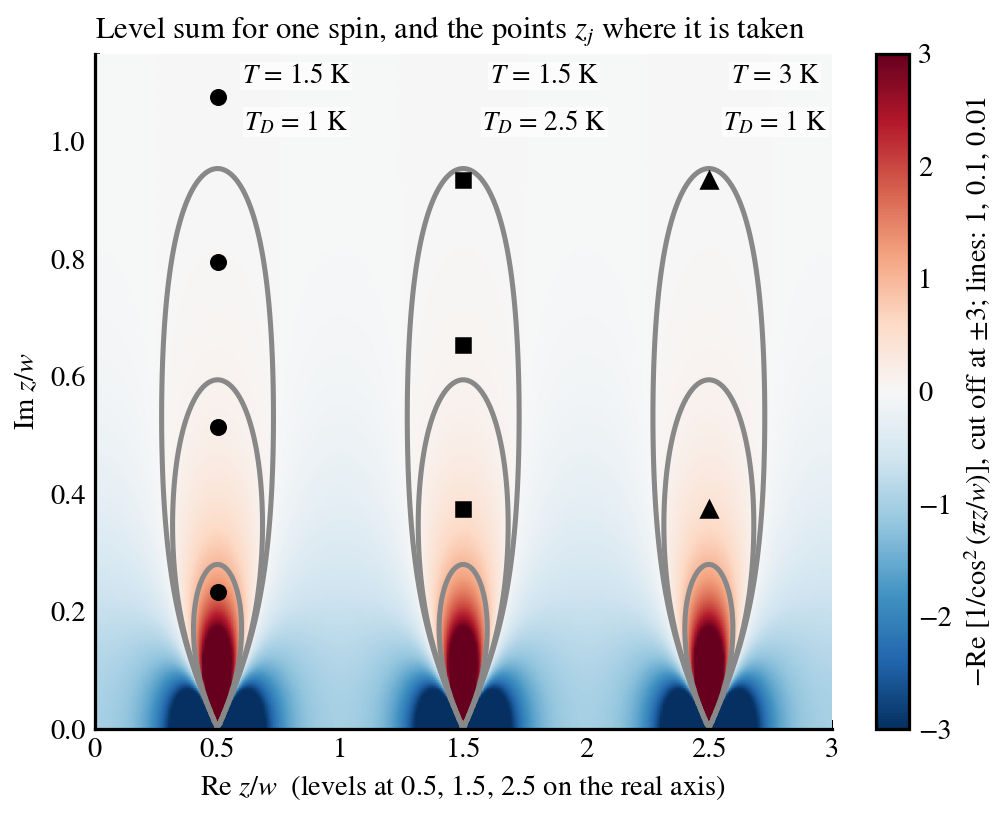

A single energy level obeys a law you know from gravity: its influence falls as one over distance squared. Electrons in a magnetic field have a whole ladder of levels, spaced by $w$. In this model of one spin species, what survives of the inverse square?

The map extends energy to complex values $z$. Straight above a lone level, at height $v$ = Im $z/w$, the plotted quantity would be $1/(\pi v)^2$. It would reach 1, 0.1 and 0.01 at heights 0.32, 1.0 and 3.2, each $\sqrt{10}$ times the last.

Now read the tops of the three grey loops above any level of the ladder. The innermost is close to the lone-level value, so near a level the old law carries over. Further up, the loops climb by nearly equal steps, about a third of a level spacing for each factor of ten. Equal steps for equal factors mean exponential decay.

The neighbours cause this. Each level contributes positively (red) above itself but negatively (blue) to its sides. A point less than one spacing above its own level lies to the side of all the others, and they subtract.

Height matters because heat and scattering set it. The density of states, averaged over the thermal spread of energies, rises above its mean by an amount proportional to $T$ times the sum of the map's values at the black points. The temperature $T$ sets the gaps between points; level broadening, expressed as a temperature $T_D$, lifts the whole column.

Compare the lowest square with the lowest triangle. Adding 1.5 K to $T_D$ or to $T$ has raised the lowest circle to the same height. With exponential decay that lowest point supplies most of the sum, so the two sums are similar. But the factor $T$ is doubled for the triangles: the hotter metal keeps the larger peak, by a factor somewhat below two, because the squares have an extra point in the triangles' gap.